# Static ¹³C powder pattern of solid CO₂: why does one edge diverge while the other is a step?

## Question

I want to calculate the static ¹³C NMR line of a frozen powder of the process gas CO₂ in the following model.

- Each molecule is a rigid linear rod, fixed in space. The molecular axes $\mathbf n$ are distributed uniformly over all directions.
- Each carbon nucleus is an isolated spin 1/2 with gyromagnetic ratio $\gamma>0$. The model has no dipolar coupling and no relaxation broadening, and every nucleus contributes the same intensity.
- The shielding tensor is axially symmetric, with principal value $\sigma_\parallel$ along $\mathbf n$ and $\sigma_\perp$ in the two directions perpendicular to it.

The reference resonates at $\nu_{\rm ref}$ = 100 MHz, and shifts are defined by $\delta=(\nu-\nu_{\rm ref})/\nu_{\rm ref}$. The assumed shifts of the model are $\delta_\parallel$ = −90 ppm for a molecule lying along the field and $\delta_\perp$ = 240 ppm for one lying across it.

1. How does the frequency depend on orientation, and where are the edges of the line?
2. What is the normalised line shape $I(\nu)$?
3. The frequency is stationary in angle at both edges, so why do they look different? What fraction of the intensity lies within $w$ = 1 kHz of each?
4. Where is the centre of gravity, and what is the root-mean-square width?

## Answer

The edges differ because the orientations perpendicular to the field form a belt around the sphere of directions, while those parallel to it form two small polar caps. The line shape follows from finding the frequency of one molecule and then counting orientations. All numerical results below belong to the model with your assumed shifts.

### 1. The frequency of one molecule

Let $\theta$ be the angle between $\mathbf n$ and the applied field $\mathbf B_0$, and count resonance frequencies as positive. With the spin operator $\mathbf S$ in units of $\hbar$, the Hamiltonian is

$$H=-\gamma\hbar\,\mathbf S\cdot\mathbf B_{\rm loc},\qquad \mathbf B_{\rm loc}=(\mathbf 1-\boldsymbol\sigma)\,\mathbf B_0 .$$

Its two levels are separated by $\gamma\hbar|\mathbf B_{\rm loc}|$, so the spin resonates at $\nu_s=\gamma|\mathbf B_{\rm loc}|/2\pi$.

The applied field has a component $B_0\cos\theta$ along the molecule and a component $B_0\sin\theta$ across it. The shielding multiplies the first by $1-\sigma_\parallel$ and the second by $1-\sigma_\perp$. Adding their squares gives

$$\nu_s^2=\nu_\parallel^2\cos^2\theta+\nu_\perp^2\sin^2\theta,\qquad \nu_{\parallel,\perp}=\frac{\gamma B_0}{2\pi}\,(1-\sigma_{\parallel,\perp}).$$

Define the signed anisotropy $\Delta=\nu_\parallel-\nu_\perp$. To first order in $\Delta$ the frequency is

$$\nu(\theta)=\nu_\perp+\Delta\cos^2\theta. \tag{1}$$

To bound the error of this step, subtract the squares: $\nu_s^2-\nu^2=\Delta^2\sin^2\theta\cos^2\theta\le\Delta^2/4$. Both $\nu_s$ and $\nu$ are at least as large as $\nu_{\min}$, the smaller of $\nu_\parallel$ and $\nu_\perp$. Division by $\nu_s+\nu$ therefore gives

$$0\le\nu_s-\nu\le\frac{\Delta^2}{8\nu_{\min}} .$$

Since $\cos^2\theta$ runs from 0 to 1, the edges of the line are $\nu_\perp$ and $\nu_\parallel$. With your data:

- $\nu_\perp-\nu_{\rm ref}=\delta_\perp\nu_{\rm ref}$ = **24.0 kHz**
- $\nu_\parallel-\nu_{\rm ref}=\delta_\parallel\nu_{\rm ref}$ = **-9.0 kHz**
- $\Delta$ = **-33.0 kHz**

The negative sign of $\Delta$ means $\sigma_\parallel>\sigma_\perp$: the model nucleus is most shielded when the field lies along the molecule. The error of Eq. (1) is at most 1.36 Hz on a line 33.0 kHz wide, and the rest of the solution uses Eq. (1).

### 2. From orientations to the line shape

For uniformly distributed axes, the fraction between $\theta$ and $\theta+d\theta$ is the solid angle $2\pi\sin\theta\,d\theta$ divided by $4\pi$. The angles $\theta$ and $\pi-\theta$ give the same frequency, so we can fold the sphere onto one hemisphere:

$$p(\theta)\,d\theta=\sin\theta\,d\theta,\qquad 0\le\theta\le\frac{\pi}{2}.$$

This distribution integrates to 1. For $\Delta\ne0$ the frequency is monotonic on this interval, so each frequency within the line belongs to one angle. Because all nuclei contribute equally, $I(\nu)\,|d\nu|=p(\theta)\,|d\theta|$. With $d\nu/d\theta=-2\Delta\sin\theta\cos\theta$ this becomes

$$I=\frac{\sin\theta}{2|\Delta|\sin\theta\cos\theta}=\frac{1}{2|\Delta|\cos\theta}. \tag{2}$$

Equation (1) gives $\cos\theta=\sqrt{(\nu-\nu_\perp)/\Delta}$, and substitution yields

$$\boxed{I(\nu)=\frac{1}{2\sqrt{(\nu-\nu_\perp)(\nu_\parallel-\nu_\perp)}}} \tag{3}$$

for $\nu$ between $\nu_\perp$ and $\nu_\parallel$, with $I=0$ outside. Within the line the two factors under the root have the same sign, so Eq. (3) holds for either sign of $\Delta$. The unit of $I$ is inverse frequency.

To check the normalisation, put $x=(\nu-\nu_\perp)/\Delta$, which runs from 0 to 1:

$$\int I(\nu)\,d\nu=\int_0^1\frac{dx}{2\sqrt x}=1 .$$

Equations (1) and (3) give the following values across the line.

| $\theta$ | $\delta$ (ppm) | $\nu-\nu_{\rm ref}$ (kHz) | $I$ (kHz⁻¹) |
|---|---|---|---|
| $0$ | −90 | -9.00 | 0.0152 |
| $\pi/6$ | -7.5 | -0.75 | 0.0175 |
| $\pi/4$ | 75.0 | 7.50 | 0.0214 |
| $\pi/3$ | 157.5 | 15.75 | 0.0303 |
| $5\pi/12$ | 217.9 | 21.79 | 0.0585 |
| $\pi/2$ | 240 | 24.00 | diverges |

### 3. Why the two edges differ

The slope $d\nu/d\theta$ vanishes at both ends, as you say, but the numerator of Eq. (2) behaves differently at the two.

**At $\theta\to0$** the weight $\sin\theta$ vanishes at the same rate as the slope, and their ratio stays finite. The spectrum has a step at $\nu_\parallel$, from zero to

$$I(\nu_\parallel)=\frac{1}{2|\Delta|}=0.0152\ \text{kHz}^{-1}.$$

**At $\theta\to\pi/2$** the weight tends to 1 while the slope vanishes. The spectrum diverges at $\nu_\perp$ as $|\nu-\nu_\perp|^{-1/2}$, a singularity of finite area.

Now take a window of width $w<|\Delta|$ at each edge. By Eq. (1), the distances from the edges are $|\nu-\nu_\parallel|=|\Delta|\sin^2\theta$ and $|\nu-\nu_\perp|=|\Delta|\cos^2\theta$. Both windows thus cover the same angular interval $\beta$, given by

$$\sin^2\beta=\frac{w}{|\Delta|},\qquad \beta=10.0^\circ .$$

The window at $\nu_\perp$ collects the belt $\pi/2-\beta\le\theta\le\pi/2$, and the window at $\nu_\parallel$ collects the cap $0\le\theta\le\beta$. Integrating $\sin\theta$ over each gives

$$P_\perp=\sin\beta=\sqrt{\frac{w}{|\Delta|}},\qquad P_\parallel=1-\cos\beta=1-\sqrt{1-\frac{w}{|\Delta|}} .$$

For $w$ = 1 kHz the fractions are $P_\perp$ = **17.4 %** and $P_\parallel$ = **1.53 %**. The belt holds 11.4 times as much intensity as the cap.

As the window shrinks, both fractions tend to zero. The mean height $P_\parallel/w$ tends to the step height $1/(2|\Delta|)$, whereas $P_\perp/w=1/\sqrt{w|\Delta|}$ grows without bound.

### 4. Centre of gravity and width

The moments of the reduced frequency $x$ are

$$\langle x^k\rangle=\int_0^1\frac{x^k\,dx}{2\sqrt x}=\frac{1}{2k+1},$$

so $\langle x\rangle=1/3$ and $\langle x^2\rangle=1/5$. Since $\nu=\nu_\perp+\Delta x$, the centre of gravity is

$$\boxed{\bar\nu=\nu_\perp+\frac{\Delta}{3}=\frac{\nu_\parallel+2\nu_\perp}{3}}$$

This is the frequency that belongs to the isotropic shielding $\tfrac13\operatorname{Tr}\boldsymbol\sigma=(\sigma_\parallel+2\sigma_\perp)/3$. The molecules that resonate there have $\cos^2\theta=1/3$, which is the magic angle $\theta$ = 54.7°.

With your data, $\bar\nu-\nu_{\rm ref}$ = **13.0 kHz**, or $\delta_{\rm iso}$ = **130 ppm**. The divergence lies $|\Delta|/3$ = 11.0 kHz above the centre of gravity, and the step lies $2|\Delta|/3$ = 22.0 kHz below it.

The frequency offset $\nu-\nu_{\rm ref}$ runs across the whole line in the plot of Eq. (3), drawn for $\delta_\parallel$ = −90 ppm and $\delta_\perp$ = 240 ppm at $\nu_{\rm ref}$ = 100 MHz. The intensity jumps from zero to 0.0152 kHz⁻¹ at $\nu_\parallel$ and then rises ever more steeply towards the divergence at $\nu_\perp$, which is cut off at a finite height in the drawing. This uneven weight puts the centre of gravity twice as far from the step as from the divergence.

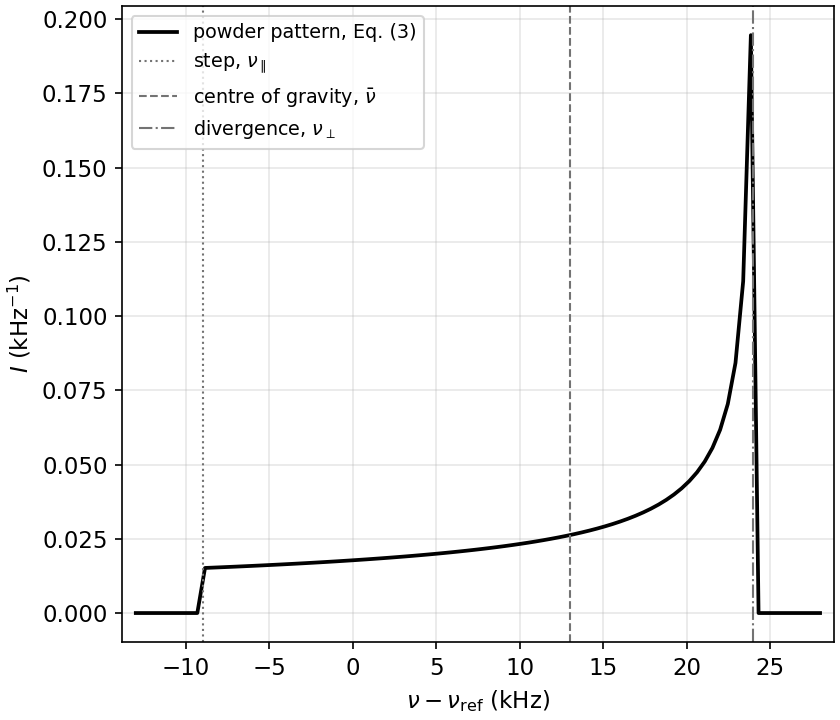

The second moment about the centre of gravity is

$$M_2=\Delta^2\left(\langle x^2\rangle-\langle x\rangle^2\right)=\Delta^2\left(\frac15-\frac19\right)=\frac{4}{45}\,\Delta^2 .$$

The root-mean-square width is therefore $\sqrt{M_2}=2|\Delta|/\sqrt{45}$ = **9.84 kHz**, which is 98.4 ppm on the shift scale.